# One electron, one green photon

An electron in the filled lower band of undoped graphene absorbs a 550 nm photon. Its starting point may lie on either side of K, the corner of the Brillouin zone where the bands meet. The bands here come from a nearest-neighbour model of independent electrons, with a hopping energy of 3 eV. Panel (b) gives the absorption in each direction from K, relative to an ideal Dirac cone.

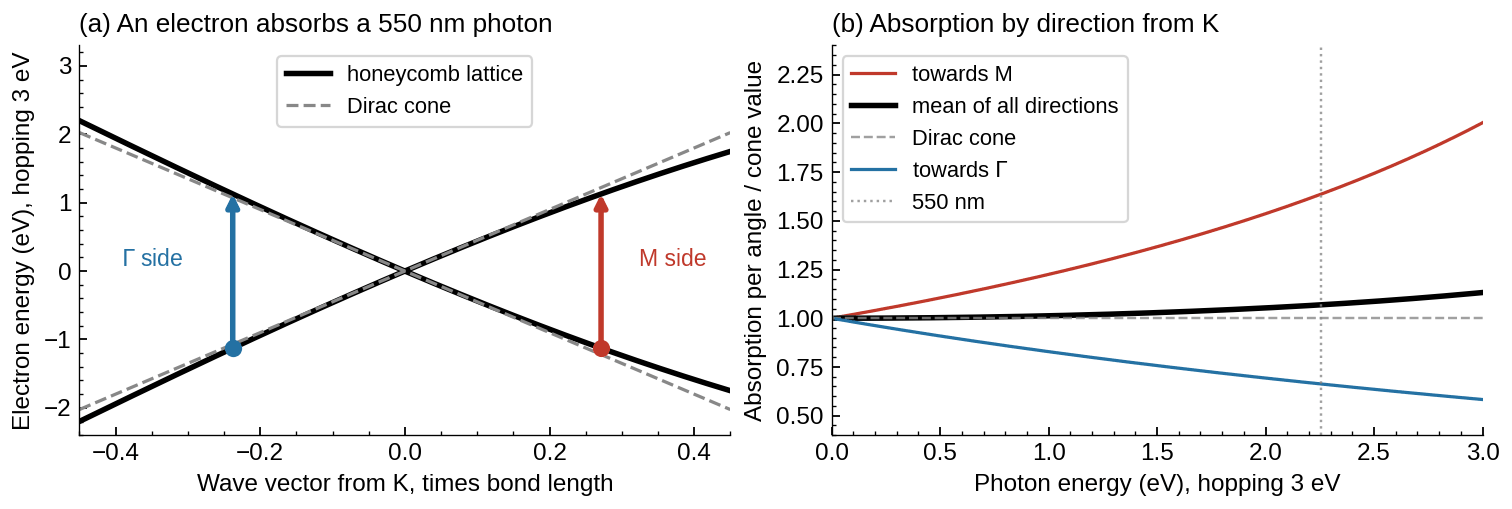

**1. Which starting point lies further from K, and why?**

Compare the distances of the two dots from zero. The bands are mirror images in energy, so either electron must start half a photon energy below the crossing. On the M side the solid bands bend inside the dashed cone, and the electron must sit further out before the gap matches the photon. On the Γ side they open faster than the cone, and the match comes sooner.

**2. What happens to the electron's velocity during the jump?**

Group velocity is the slope of the band divided by $\hbar$. Follow the solid curves through the two ends of the blue arrow: the slopes are equal in size and opposite in sign. The electron's velocity reverses although its crystal momentum is unchanged. Before the jump its velocity pointed towards positive wave vector; afterwards it points the other way. The same reversal, with the signs exchanged, happens at the red arrow.

**3. Can the band shape alone explain why absorption is stronger towards M?**

At the dotted line in (b), the red curve is about 2.5 times as high as the blue. The number of available transitions per angle and energy scales as $q/|dE/dq|$, where $q$ is the distance from K and $E$ the band energy. Near the arrowheads in (a), the slopes are about 3.8 (M side) and 4.9 (Γ side), in eV per unit of the horizontal axis. State counting therefore gives

$$\frac{0.27}{0.24}\times\frac{4.9}{3.8}\approx1.45 .$$

A factor of about $2.5/1.45\approx1.7$ remains. It belongs to the squared transition matrix element: towards M, the contributions of the three bonds to the interband current add up to more. The electron there has more company, and each member also couples more strongly to light.

**4. Why does the sheet as a whole absorb almost like a cone?**

Near zero energy in (b), the red and blue curves leave 1 with opposite slopes. Around K, three directions towards M alternate with three towards Γ, and the leading correction varies as $\cos3\varphi$, with $\varphi$ measured from an M direction. Its average vanishes, so the mean should deviate only at second order in photon energy. Test this on the black curve: between 1.5 and 3 eV its excess over 1 grows roughly fourfold, where a linear correction would only double.